Dear colleague,

The time that a strained layer needs to reach a fixed plastic strain has an activation energy that depends on how its dislocation loops are supplied. I put this to you as a problem with numbers, and then solve it.

\medskip\noindent\textbf{The problem}

An as-grown $\mathrm{Si}_{0.8}\mathrm{Ge}_{0.2}$ layer on Si(001) is coherent at time $t=0$, when it is brought instantly to one of the temperatures $600$, $650$, $700$ or $750\,^\circ\mathrm{C}$ and held there. The plastic strain $\varepsilon_p$ is the part of the misfit that dislocations have relieved along either in-plane direction, counted positive. You record the time $t_*$ at which it reaches $\varepsilon_*=0.0001$. With $T$ the absolute temperature and $\beta=1/(k_BT)$, the apparent activation energy is defined as
\begin{equation}
Q_{\mathrm{app}}=\left(\frac{\partial\ln t_*}{\partial\beta}\right)_{\varepsilon_*}.
\label{eq:def}
\end{equation}
Describe the layer by a model with four premises.

\begin{enumerate}
\item Each half-loop has two threading arms, which glide in opposite directions, each at speed $v$, and lay down a straight misfit segment between them. A segment starts with zero length. The arms do not block one another, annihilate, multiply or reach the edge of the sample.
\item The segments are shared equally between the two perpendicular $\langle110\rangle$ directions of the interface. The Burgers vector of each has an in-plane edge component of size $b_p$, with the sign that relieves the misfit. The screw components average to zero.
\item A number $N_s$ of preset loops per unit area start to glide at $t=0$. Further loops nucleate at a rate $J$ per unit area, without an incubation time and without exhaustion of sites.
\item The excess stress, that is, the resolved misfit stress less the stress needed to extend a segment against its line tension, is constant in time and the same at every temperature. The quantities $v$ and $J$ are then constant during an anneal, and I take them to obey
\begin{equation}
v=v_0\,e^{-Q_v(\beta-\beta_0)},\qquad
J=J_0\,e^{-Q_n(\beta-\beta_0)},
\label{eq:rates}
\end{equation}
where $\beta_0$ belongs to the reference temperature $650\,^\circ\mathrm{C}$. The parameters $v_0$, $J_0$, $Q_v$, $Q_n$, $N_s$ and $b_p$ do not depend on temperature.
\end{enumerate}

All of the following values are assumed, so the numerical results belong to the model and are not measured properties of the alloy.

\begin{center}
\begin{tabular}{ll}
Edge component & $b_p=0.2\ \mathrm{nm}$\\
Glide speed at the reference temperature & $v_0=100\ \mathrm{nm\,s^{-1}}$\\
Activation energy of glide & $Q_v=2.0\ \mathrm{eV}$\\
Nucleation rate at the reference temperature & $J_0=4000\ \mathrm{cm^{-2}\,s^{-1}}$\\
Activation energy of nucleation & $Q_n=3.0\ \mathrm{eV}$\\
Density of preset loops & $N_s=1.0 \times 10^{6}\ \mathrm{cm^{-2}}$
\end{tabular}
\end{center}

Consider three layers. Layer A has the preset loops and $J=0$. Layer B has continuous nucleation and $N_s=0$. Layer C has both sources.

(a) Derive $\varepsilon_p(t)$. (b) Find $t_*$ and $Q_{\mathrm{app}}$ for A and B. (c) Do the same for C. (d) Show which further measurements separate $Q_n$ from $Q_v$. (e) Replace the constant stress by one proportional to $g=1-\varepsilon_p/\varepsilon_{\mathrm{ex}}$, with an assumed initial excess strain $\varepsilon_{\mathrm{ex}}=0.005$ at every temperature. Assume that the speed becomes $vg$ and the nucleation rate $Jg^2$, with unchanged $Q_v$ and $Q_n$, and find what happens to the answers of (b).

\medskip\noindent\textbf{(a) From loops to strain}

Take first one set of parallel misfit lines with mean spacing $D$. A path of length $L$ drawn across them in the interface cuts $L/D$ lines, and each contributes a relative displacement $b_p$ along the path. The plastic strain in that direction is therefore $b_p/D$. The same set has a line length $1/D$ per unit area. If $\Lambda$ is the line length per unit area of both sets together, the second premise gives $1/D=\Lambda/2$, so that
\begin{equation}
\varepsilon_p=\frac{b_p\Lambda}{2}.
\label{eq:geom}
\end{equation}

A loop born at time $t'$ has two moving arms, and at time $t$ its segment has the length $2v(t-t')$. The preset loops have $t'=0$, and a further $J\,dt'$ loops per unit area are born in each interval $dt'$. Adding their lengths gives
\begin{equation}
\Lambda=2vN_st+\int_0^t 2v(t-t')\,J\,dt'=2vN_st+Jvt^2 .
\label{eq:length}
\end{equation}
The factor 2 from the two arms cancels the factor $1/2$ from the two directions in Eq.~(\ref{eq:geom}), and the strain is
\begin{equation}
\varepsilon_p(t)=N_svb_p\,t+\tfrac12 Jvb_p\,t^2 .
\label{eq:strain}
\end{equation}
The coefficient $N_svb_p$ has the unit $\mathrm{cm^{-2}\cdot cm\,s^{-1}\cdot cm}=\mathrm{s^{-1}}$, and $Jvb_p$ has the unit $\mathrm{s^{-2}}$, so both terms are pure numbers. The second is quadratic because the number of nucleated loops and their mean length both grow in proportion to $t$. At the target strain the spacing in each set is $D=b_p/\varepsilon_*=2000\ \mathrm{nm}$, whichever source supplied the lines.

\medskip\noindent\textbf{(b) One source at a time}

Write $t_A$ and $t_B$ for the values of $t_*$ in layers A and B. Setting the appropriate term of Eq.~(\ref{eq:strain}) equal to $\varepsilon_*$ gives
\begin{equation}
t_A=\frac{\varepsilon_*}{N_svb_p},\qquad
t_B=\left(\frac{2\varepsilon_*}{Jvb_p}\right)^{1/2}.
\label{eq:times}
\end{equation}
By Eq.~(\ref{eq:rates}), $t_A$ is proportional to $e^{Q_v\beta}$ and $t_B$ to $e^{(Q_n+Q_v)\beta/2}$. The definition (\ref{eq:def}) then yields the two apparent activation energies,
\begin{equation}
Q_A=Q_v=2.00\ \mathrm{eV},\qquad
Q_B=\frac{Q_n+Q_v}{2}=2.50\ \mathrm{eV}.
\label{eq:main}
\end{equation}
Neither depends on the target strain or on the prefactors. In $Q_B$ the sum arises because the strain contains the product $Jv$, and the division by 2 because the time is obtained from a square root.

At the reference temperature, with all lengths in centimetres,
\begin{equation}
t_A=\frac{0.0001}{(1.0 \times 10^{6}\ \mathrm{cm^{-2}})(1.0 \times 10^{-5}\ \mathrm{cm\,s^{-1}})(2.0 \times 10^{-8}\ \mathrm{cm})}=500\ \mathrm{s}
\end{equation}
and
\begin{equation}
t_B=\left[\frac{2\times0.0001}{(4000\ \mathrm{cm^{-2}\,s^{-1}})(1.0 \times 10^{-5}\ \mathrm{cm\,s^{-1}})(2.0 \times 10^{-8}\ \mathrm{cm})}\right]^{1/2}=500\ \mathrm{s}.
\end{equation}
I chose $J_0$ to make these two times equal. For the other anneals I add $273.15$ to the Celsius temperature to obtain $T$ in kelvin, and use Eqs.~(\ref{eq:rates}) and (\ref{eq:times}).

\begin{center}
\begin{tabular}{cccccc}
Anneal ($^\circ$C) & $\beta$ (eV$^{-1}$) & $v$ (nm\,s$^{-1}$) & $J$ (cm$^{-2}$\,s$^{-1}$) & $t_A$ (s) & $t_B$ (s)\\
\hline
$600$ & $13.290$ & $23.7$ & $462$ & $2110$ & $3020$\\
$650$ & $12.571$ & $100$ & $4000$ & $500$ & $500$\\
$700$ & $11.925$ & $364$ & $2.78 \times 10^{4}$ & $137$ & $99.5$\\
$750$ & $11.342$ & $1170$ & $1.60 \times 10^{5}$ & $42.8$ & $23.2$
\end{tabular}
\end{center}

Between the coldest and the hottest anneal $\beta$ changes by $\Delta\beta=1.948\ \mathrm{eV^{-1}}$. Over this range $t_A$ falls by a factor of $49.2$ and $t_B$ by a factor of $130$. The logarithms of these factors, divided by $\Delta\beta$, return the energies of Eq.~(\ref{eq:main}).

Both layers give a straight line when you plot $\ln t_*$ against $\beta$. If you read the slope for layer B as the glide barrier, you would overestimate $Q_v$ by $(Q_n-Q_v)/2=0.50\ \mathrm{eV}$. Indeed, a layer of type A with the same $N_s$ and $v_0$ but a glide barrier of $2.50\ \mathrm{eV}$ would reproduce the whole $t_B$ column. A straight Arrhenius plot at one target strain therefore does not identify the source.

\medskip\noindent\textbf{(c) Both sources together}

In terms of the two times already found, the condition $\varepsilon_p=\varepsilon_*$ for layer C reads
\begin{equation}
\frac{t_C}{t_A}+\left(\frac{t_C}{t_B}\right)^2=1 .
\label{eq:quad}
\end{equation}
Its positive root is
\begin{equation}
t_C=\frac{2t_A}{1+\kappa},\qquad
\kappa=\left(1+\frac{4t_A^2}{t_B^2}\right)^{1/2}.
\label{eq:tC}
\end{equation}
The second term of Eq.~(\ref{eq:quad}) is the fraction $w$ of the target strain that comes from loops nucleated during the anneal:
\begin{equation}
w=\left(\frac{t_C}{t_B}\right)^2=1-\frac{t_C}{t_A}=\frac{\kappa-1}{\kappa+1}.
\label{eq:w}
\end{equation}
Now differentiate Eq.~(\ref{eq:quad}) with respect to $\beta$, writing $Q_C=d\ln t_C/d\beta$. The first term gives $(1-w)(Q_C-Q_A)$ and the second gives $2w(Q_C-Q_B)$. Their sum vanishes, and with Eq.~(\ref{eq:main}) this leads to
\begin{equation}
Q_C=\frac{Q_v+wQ_n}{1+w}=\frac{Q_n+Q_v}{2}-\frac{Q_n-Q_v}{2\kappa}.
\label{eq:QC}
\end{equation}
The limit $w\to0$ recovers layer A, and $w\to1$ recovers layer B. At the reference temperature $t_A=t_B$, so $\kappa=\sqrt5$ and $t_C=2(500\ \mathrm{s})/(1+\sqrt5)=309\ \mathrm{s}$. The four anneals give the following values.

\begin{center}
\begin{tabular}{ccccc}
Anneal ($^\circ$C) & $\kappa$ & $w$ & $t_C$ (s) & $Q_C$ (eV)\\
\hline
$600$ & $1.717$ & $0.264$ & $1550$ & $2.209$\\
$650$ & $2.236$ & $0.382$ & $309$ & $2.276$\\
$700$ & $2.938$ & $0.492$ & $69.8$ & $2.330$\\
$750$ & $3.830$ & $0.586$ & $17.7$ & $2.369$
\end{tabular}
\end{center}

The drift of $Q_C$ follows from Eq.~(\ref{eq:tC}). Since $\kappa^2-1$ is proportional to $e^{-(Q_n-Q_v)\beta}$, we have $d\kappa/d\beta=-(Q_n-Q_v)(\kappa^2-1)/(2\kappa)$, and hence
\begin{equation}
\frac{dQ_C}{d\beta}=-\frac{(Q_n-Q_v)^2(\kappa^2-1)}{4\kappa^3}.
\label{eq:curv}
\end{equation}
With both sources present $\kappa>1$, so for unequal barriers the apparent activation energy rises with temperature, whichever barrier is the larger. You would find a curved Arrhenius plot although both barriers are constant. A straight line through its two end points has the slope
\begin{equation}
\bar Q_C=\frac{\ln(87.55)}{1.948\ \mathrm{eV^{-1}}}=2.30\ \mathrm{eV},
\end{equation}
which is the mean of $Q_C$ over the interval of $\beta$ and lies between $Q_A$ and $Q_B$.

The anneal temperature runs beyond the range of the problem in the figure, which shows $Q_C$ from Eq.~(\ref{eq:QC}) at $\varepsilon_*=0.0001$ with the assumed parameters unchanged. You see it rise from near $Q_A=2.00\ \mathrm{eV}$ on the cold side, where the preset loops supply most of the strain, towards $Q_B=2.50\ \mathrm{eV}$ on the hot side, where the nucleated loops do. All four anneals, marked as points, fall in the crossover between these limits.

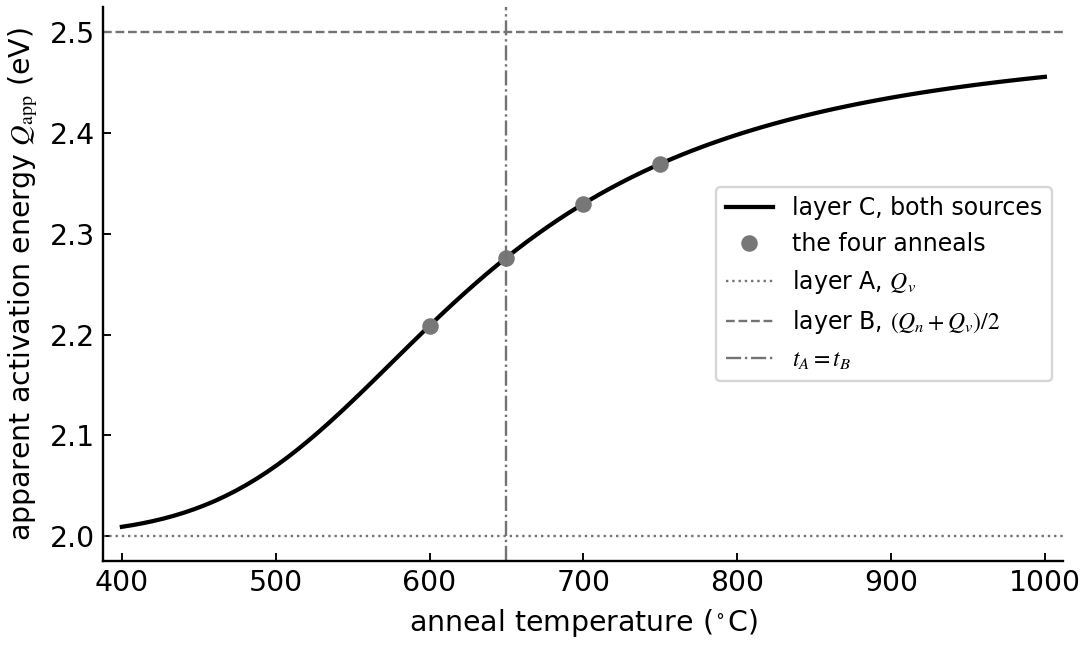

\medskip\noindent\textbf{(d) Separating the barriers}

The time dependence of the strain identifies the source. Define the time exponent $m$ as the logarithmic slope of Eq.~(\ref{eq:strain}) at $t=t_*$. The linear term has the weight $1-w$ and the quadratic term the weight $w$, so
\begin{equation}
m=\left(\frac{\partial\ln\varepsilon_p}{\partial\ln t}\right)_\beta=(1-w)+2w=1+w .
\label{eq:m}
\end{equation}
Thus $m=1$ for A and $m=2$ for B. If you anneal for twice the time $t_*$, layer A reaches $2\varepsilon_*$ and layer B reaches $4\varepsilon_*$.

You may also compare strains after anneals of equal duration. The two terms of Eq.~(\ref{eq:strain}) then vary as $e^{-Q_v\beta}$ and $e^{-(Q_n+Q_v)\beta}$. At the point where $\varepsilon_p=\varepsilon_*$, the activation energy at fixed time is
\begin{equation}
Q_t=-\left(\frac{\partial\ln\varepsilon_p}{\partial\beta}\right)_t=Q_v+(m-1)Q_n=m\,Q_{\mathrm{app}},
\label{eq:Qt}
\end{equation}
where the last equality follows from Eqs.~(\ref{eq:QC}) and (\ref{eq:m}). For layer A the two protocols agree. For layer B the fixed-time protocol gives $5.00\ \mathrm{eV}$, twice the fixed-strain value, from the same kinetics.

For layer C, Eq.~(\ref{eq:Qt}) says that $mQ_C$ plotted against $m-1$ is a straight line of slope $Q_n$ and intercept $Q_v$. The coldest and hottest anneals give
\begin{equation}
Q_n=\frac{3.7577\ \mathrm{eV}-2.7915\ \mathrm{eV}}{0.5859-0.2638}=3.00\ \mathrm{eV},
\end{equation}
and then $Q_v=2.7915\ \mathrm{eV}-0.2638\,Q_n=2.00\ \mathrm{eV}$, which are the values we started from.

For layer B the strain contains $J$ and $v$ through their product, so strain measurements cannot separate the two barriers. A count of threading arms can. Their density at the target strain is
\begin{equation}
\rho_*=2Jt_B=2\left(\frac{2\varepsilon_*J}{vb_p}\right)^{1/2},\qquad
Q_\rho=-\frac{d\ln\rho_*}{d\beta}=\frac{Q_n-Q_v}{2}.
\label{eq:rho}
\end{equation}
It rises from $2.79 \times 10^{6}\ \mathrm{cm^{-2}}$ at $600\,^\circ\mathrm{C}$ to $7.39 \times 10^{6}\ \mathrm{cm^{-2}}$ at $750\,^\circ\mathrm{C}$, corresponding to $Q_\rho=0.50\ \mathrm{eV}$. The barriers follow as $Q_n=Q_B+Q_\rho$ and $Q_v=Q_B-Q_\rho$. In layer A the density of arms is $2N_s=2.00 \times 10^{6}\ \mathrm{cm^{-2}}$ at every temperature.

\medskip\noindent\textbf{(e) Letting the stress fall}

Let $N$ be the number of loops per unit area, and let $v$ and $J$ keep their values at the initial stress. The line length grows at the rate $2vgN$, so Eq.~(\ref{eq:geom}) and the assumed stress dependence give
\begin{equation}
\frac{dN}{dt}=Jg^2,\qquad
\frac{dg}{dt}=-\frac{vb_p}{\varepsilon_{\mathrm{ex}}}\,Ng,\qquad g(0)=1 .
\label{eq:ode}
\end{equation}
The target is reached at $g=1-\delta$, where $\delta=\varepsilon_*/\varepsilon_{\mathrm{ex}}=0.020$.

In layer A, $N=N_s$ and $g=\exp(-N_svb_pt/\varepsilon_{\mathrm{ex}})$. The time to the target becomes
\begin{equation}
t_A'=t_A\,\frac{-\ln(1-\delta)}{\delta}=1.0101\,t_A .
\label{eq:fA}
\end{equation}

In layer B, divide the first of Eqs.~(\ref{eq:ode}) by the second and integrate from $N=0$ at $g=1$. The result is $N^2=J^2\tau^2(1-g^2)$, with $\tau=[\varepsilon_{\mathrm{ex}}/(Jvb_p)]^{1/2}$. The second equation becomes $\tau\,dg/dt=-g(1-g^2)^{1/2}$, and the solution that also satisfies the first is
\begin{equation}
g=\frac{1}{\cosh(t/\tau)},\qquad N=J\tau\tanh(t/\tau).
\end{equation}
Since Eq.~(\ref{eq:times}) gives $t_B=\tau\sqrt{2\delta}$, the time to the target is now
\begin{equation}
t_B'=t_B\,\frac{\mathrm{arcosh}\,[1/(1-\delta)]}{\sqrt{2\delta}}=1.0084\,t_B .
\label{eq:fB}
\end{equation}

The falling stress lengthens the two times by $1.0$ and $0.84$ per cent. Both factors are functions of $\delta$, which does not depend on temperature, so they drop out of the derivative in Eq.~(\ref{eq:def}) for any $0<\delta<1$. With the constant stress or with this falling one, your plot of $\ln t_*$ against $\beta$ for the model layer has the slope $Q_v=2.00\ \mathrm{eV}$ when the loops are preset, and $(Q_n+Q_v)/2=2.50\ \mathrm{eV}$ when they nucleate continuously.

\medskip
With best regards